# Spurious charge from capacitance-based integration

A capacitor whose charge is a single-valued function $q(v)$ of its voltage takes up no net charge when the voltage returns to its starting value. A time-stepping rule built on the capacitance $C(v)=dq/dv$ can break this balance. We derive the false charge for a cycle with two voltage levels, extend it to three levels and then to any number, and evaluate it for a reverse-biased silicon varactor.

## Two discretizations of one current

Take an element whose capacitance is a continuous function of its voltage and of nothing else, and which carries no conduction current. By the chain rule its current can be written in two equivalent ways:

$$
i=\frac{dq}{dt}=C(v)\,\frac{dv}{dt}.
$$

The backward Euler method replaces a time derivative by the change over one step divided by the step length $\Delta t$, and evaluates all other factors at the end of the step. Define the charge counted in a step as $\Delta Q=i_{\rm new}\,\Delta t$. The form containing $C(v)$ then gives the **capacitance rule**,

$$
\Delta Q_C=C(v_{\rm new})\,(v_{\rm new}-v_{\rm old}), \tag{1}
$$

and the form containing $q(v)$ gives the **charge rule**,

$$
\Delta Q_q=q(v_{\rm new})-q(v_{\rm old}). \tag{2}
$$

The step length has cancelled from both, so the counted charge is fixed by the sequence of voltages. We take the equations of each step to be solved without iteration error or rounding error. Any imbalance found below therefore belongs to the rule itself.

Sum the charge rule over an arbitrary sequence $v_0,v_1,\dots,v_M$. Each intermediate charge enters once with each sign:

$$
\sum_{k=1}^{M}\left[q(v_k)-q(v_{k-1})\right]=q(v_M)-q(v_0). \tag{3}
$$

For a closed cycle, $v_M=v_0$, the sum is zero whatever the number and size of the steps. The corresponding sum for the capacitance rule is the false charge, $Q_{\rm false}$.

## The varactor

Model the varactor as a one-sided abrupt p⁺n junction in the depletion approximation, with area $A$, uniform donor density $N_D$, permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and built-in potential $\phi$. The model has no leakage, breakdown or series resistance. The voltage $v\ge 0$ is the reverse bias, cathode minus anode, and current is positive into the cathode.

With $e$ the elementary charge, Poisson's equation for a depletion layer of width $W$ gives $\phi+v=eN_DW^2/(2\varepsilon)$. Hence

$$
W=W_0\,u,\qquad W_0=\sqrt{\frac{2\varepsilon\phi}{eN_D}},\qquad u=\sqrt{1+\frac{v}{\phi}}.
$$

The variable $u$ is the depletion width in units of its zero-bias value. The charge on the cathode side, measured from zero bias, is $eN_DA(W-W_0)$. With $C_0=\varepsilon A/W_0$ we have $eN_DAW_0=2C_0\phi$, so

$$
q(v)=2C_0\phi\,(u-1),\qquad C(v)=\frac{C_0}{u},\qquad v=\phi\,(u^2-1). \tag{4}
$$

For silicon we use $\varepsilon_r$ = 11.7, the static dielectric constant (compiled value, Ioffe Institute). The other parameters are assumed: $N_D$ = 10¹⁷ cm⁻³, $A$ = 100 µm² and $\phi$ = 1 V. All numerical results are those of this model junction. Its zero-bias width is 114 nm and $C_0$ = 91.1 fF.

An ideal voltage source cycles the bias between $V_1=0$ and $V_2$ = 3 V. Write $C_1=C(V_1)$ and $C_2=C(V_2)$. Since $V_2=3\phi$, the variable $u$ runs from 1 to $u_2=2$. Thus $C_1=C_0$, and $C_2=C_0/2$ = 45.5 fF. The true charge moved in one sweep is

$$
Q_{\rm sw}=q(V_2)-q(V_1)=2C_0\phi,
$$

which is 182 fC.

## The smallest model: two levels

The shortest cycle in which the voltage changes has two levels and two steps, $V_1\to V_2\to V_1$. The upward step ends at $V_2$, so Eq. (1) counts $C_2(V_2-V_1)$. The downward step ends at $V_1$ and counts $C_1(V_1-V_2)$. Their sum is

$$
Q_{\rm false}=(V_2-V_1)(C_2-C_1). \tag{5}
$$

The same voltage interval has been crossed twice, with a different capacitance in each direction. For the varactor, $V_2-V_1=3\phi$, and the two rules compare as follows.

| Step | Charge rule | Value (fC) | Capacitance rule | Value (fC) |
|---|---|---|---|---|
| Up | $2C_0\phi$ | 182.2 | $\tfrac32C_0\phi$ | 136.6 |
| Down | $-2C_0\phi$ | -182.2 | $-3C_0\phi$ | -273.3 |
| Cycle | $0$ | 0 | $-\tfrac32C_0\phi$ | -136.6 |

The capacitance rule puts too little charge in on the way up and takes too much out on the way down. The junction ends in its initial state, yet it appears to have delivered three quarters of $Q_{\rm sw}$ to the source.

### Why the two errors add

Define the error of one step as $\eta=\Delta Q_C-\Delta Q_q$. Because $q$ is the integral of $C$,

$$
\eta=\int_{v_{\rm old}}^{v_{\rm new}}\left[C(v_{\rm new})-C(v)\right]dv .
$$

Let $C$ decrease strictly with $v$. On an upward step the integrand is negative. On a downward step the integrand is positive, but the integration runs backward. In both cases $\eta<0$: reversing the direction does not reverse the error.

For the junction, Eq. (4) gives $\Delta Q_C=C_0\phi\,(u_{\rm new}^2-u_{\rm old}^2)/u_{\rm new}$ and $\Delta Q_q=2C_0\phi\,(u_{\rm new}-u_{\rm old})$. Subtracting,

$$
\eta=-C_0\phi\,\frac{(u_{\rm new}-u_{\rm old})^2}{u_{\rm new}}. \tag{6}
$$

The step from $u=1$ to $u=2$ has $\eta=-C_0\phi/2$, and the step back has $\eta=-C_0\phi$. They add to the $-\tfrac32C_0\phi$ of the table. By Eq. (3), the false charge of any closed cycle is the sum of its step errors. Every step that changes the voltage contributes a negative term, so no choice of unequal steps can cancel the false charge of this junction.

## Three levels: the interior drops out

Insert the midpoint $V_m=(V_1+V_2)/2$, with capacitance $C_m$, and let $\delta v=(V_2-V_1)/2$. The cycle is now $V_1\to V_m\to V_2\to V_m\to V_1$, and its four steps count

$$
Q_{\rm false}=C_m\,\delta v+C_2\,\delta v-C_m\,\delta v-C_1\,\delta v=\delta v\,(C_2-C_1). \tag{7}
$$

The midpoint is reached once from below and once from above, so its two contributions cancel. Each turning point is reached from one side, and its contribution remains. In the varactor $C_m$ = 57.6 fF affects the charge counted in each sweep but not their sum. The false charge is −68.3 fC, half the two-level value.

## The general statement

Divide the range into $N$ equal steps $\delta v=(V_2-V_1)/N$, with levels $v_k=V_1+k\,\delta v$, and use the same levels in both directions. Upward steps end at $v_1,\dots,v_N$, and downward steps end at $v_{N-1},\dots,v_0$. The two sweeps count

$$
Q_{\rm up}=\delta v\sum_{k=1}^{N}C(v_k),\qquad Q_{\rm down}=-\delta v\sum_{k=0}^{N-1}C(v_k). \tag{8}
$$

Apart from the sign, these are the right-endpoint and left-endpoint rectangle sums for the same integral of $C$. All interior terms cancel in pairs, leaving

$$
\boxed{\,Q_{\rm false}=\delta v\,\left[C(V_2)-C(V_1)\right]\,} \tag{9}
$$

No expansion in $\delta v$ was made, and the junction law was not used. Equation (9) holds for any $C(v)$ and any $N$, given the capacitance rule and a cycle retraced in equal steps. Equations (5) and (7) are its cases $N=1$ and $N=2$. The two-level model already contains the whole dependence on the device: refining the grid divides its result by $N$. The false charge vanishes if $C(V_1)=C(V_2)$, as it does for a linear capacitor.

For the junction with $V_1=0$, substitute $\delta v=\phi\,(u_2^2-1)/N$, $C_2-C_1=-C_0(u_2-1)/u_2$ and $Q_{\rm sw}=2C_0\phi\,(u_2-1)$:

$$
\frac{Q_{\rm false}}{Q_{\rm sw}}=-\frac{u_2^2-1}{2Nu_2}, \tag{10}
$$

which is $-3/(4N)$ for $u_2=2$. At fixed $\phi$, the area, doping and permittivity cancel from this ratio.

The next table compares the term-by-term sums of Eq. (8) with Eq. (9).

| $N$ | $\delta v$ (V) | $Q_{\rm up}$ (fC) | $Q_{\rm down}$ (fC) | Their sum (fC) | Eq. (9) (fC) | Sum over $Q_{\rm sw}$ (%) |
|---|---|---|---|---|---|---|
| 1 | 3.0 | 136.65 | -273.29 | -136.65 | -136.65 | -75.0 |
| 2 | 1.5 | 154.75 | -223.07 | -68.32 | -68.32 | -37.5 |
| 10 | 0.3 | 175.66 | -189.32 | -13.66 | -13.66 | -7.5 |
| 30 | 0.1 | 179.95 | -184.51 | -4.55 | -4.55 | -2.5 |

In every row the charge rule counts 182.20 fC going up and the negative of that coming down. By Eq. (10), the capacitance rule needs 750 steps per sweep to bring the magnitude of the false charge down to 0.1 % of $Q_{\rm sw}$. The charge rule closes the balance with one.

The number of steps $N$ is varied in the plot, which shows $|Q_{\rm false}|/Q_{\rm sw}$ from Eq. (10) for $V_2=\phi$, $3\phi$ and $8\phi$, with $V_1=0$ and $\phi$ = 1 V held fixed. The term-by-term sums of the table lie on the middle line. All three lines fall only as $1/N$, and a wider swing needs more steps to reach the target of 0.1 %.

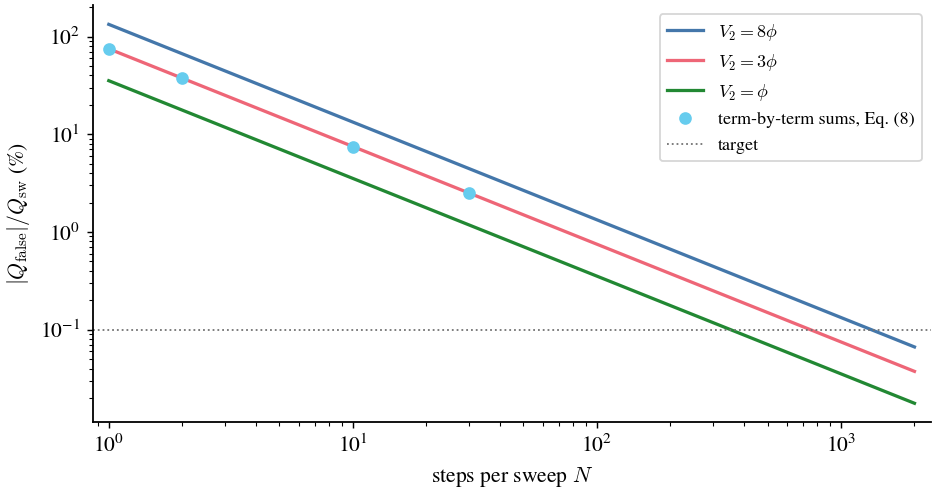

## Consequences in a circuit

### A driven node shows a false direct current

Let the source produce a triangular wave of frequency $f$, sampled with $2N$ equal time steps per period and with time points on the turning points. Then $\Delta t=1/(2Nf)$ and $\delta v=2f\,\Delta t\,(V_2-V_1)$. Each period adds the same false charge, so the mean simulated current is

$$
\bar I=f\,Q_{\rm false}=2f^2\,\Delta t\,(V_2-V_1)(C_2-C_1). \tag{11}
$$

It is proportional to the time step and, at fixed time step, to the square of the frequency. For $f$ = 100 MHz and $N=30$, the time step is 167 ps and $\bar I$ = −455 nA. The negative sign means that a steady current flows out of the cathode of an element that has no conduction path. The accumulated false charge reaches the magnitude of $Q_{\rm sw}$ after $4N/3$ periods, here 40.

### A floating node shows a false voltage

Now replace the voltage source by a current source that delivers a prescribed charge in each step. Kirchhoff's current law sets the counted charge $\Delta Q$ equal to the delivered charge, and the voltage becomes the unknown. Put $s=\Delta Q/(C_0\phi)$. The charge rule gives

$$
u_{\rm new}=u_{\rm old}+\frac{s}{2}.
$$

The capacitance rule gives $u_{\rm new}^2-s\,u_{\rm new}-u_{\rm old}^2=0$, whose positive root is

$$
u_{\rm new}=\frac{s}{2}+\sqrt{u_{\rm old}^2+\frac{s^2}{4}}. \tag{12}
$$

For either sign of a nonzero $s$, the square root exceeds $u_{\rm old}$. Each step therefore ends at a higher reverse bias than the charge rule would give from the same starting point.

Start at zero bias, deliver $Q_{\rm sw}$ in one step and withdraw it in the next, so that $s=2$ and then $s=-2$. The charge rule takes $u$ through $1\to2\to1$ and returns the node to zero. Equation (12) instead gives

$$
1\;\to\;1+\sqrt2\;\to\;\sqrt{4+2\sqrt2}-1 .
$$

The node rises to 4.83 V instead of 3 V and ends at 1.60 V. According to Eq. (4) the junction then holds 112 fC, although the source has delivered no net charge. This stored charge is minus the sum of the two step errors of Eq. (6).

## Which rules conserve charge

Evaluating the capacitance at $v_{\rm old}$ exchanges the two index ranges in Eq. (8), which reverses the sign of Eq. (9). The arithmetic mean $\tfrac12[C(v_{\rm old})+C(v_{\rm new})]$ therefore gives zero net charge on a retraced cycle.

A three-level cycle that is not retraced shows that this mean still fails to conserve charge. Go up from $V_1$ to $V_2$ in one step and come down through $V_m$ in two, with $\delta v=(V_2-V_1)/2$. The counted charge is

$$
\delta v\left[(C_1+C_2)-\frac{C_2+C_m}{2}-\frac{C_m+C_1}{2}\right]=\frac{\delta v}{2}\,(C_1-2C_m+C_2),
$$

which is 16.1 fC for the varactor. A zero result on a retraced cycle is thus not sufficient to establish charge conservation.

To find the rules that do conserve it, let $g(b,a)$ be the charge counted for a step from voltage $a$ to voltage $b$, depending on these two voltages alone. Require a zero sum on every closed cycle. Fix a reference voltage $r$ and define $p(v)=g(v,r)$. The cycle $r\to b\to r$ gives $g(r,b)=-p(b)$. The cycle $r\to a\to b\to r$ then gives

$$
g(b,a)=p(b)-p(a).
$$

If the rule is also to reproduce the capacitance for small steps, $g(b,a)/(b-a)\to C(a)$ as $b\to a$, then $dp/dv=C$. So $p$ equals $q$ up to a constant, and the rule is Eq. (2).

Written as a capacitance times a voltage step, this rule uses the secant slope of $q(v)$. For the abrupt junction, Eq. (4) gives

$$
C_{\rm sec}=\frac{q(v_{\rm new})-q(v_{\rm old})}{v_{\rm new}-v_{\rm old}}=\frac{2C_0}{u_{\rm new}+u_{\rm old}},
$$

the harmonic mean of the two endpoint capacitances. In the two-level model it is $2C_0/3$, or 60.7 fF, in both directions. The upward step counts $2C_0\phi$, the downward step counts $-2C_0\phi$, and the net charge is zero.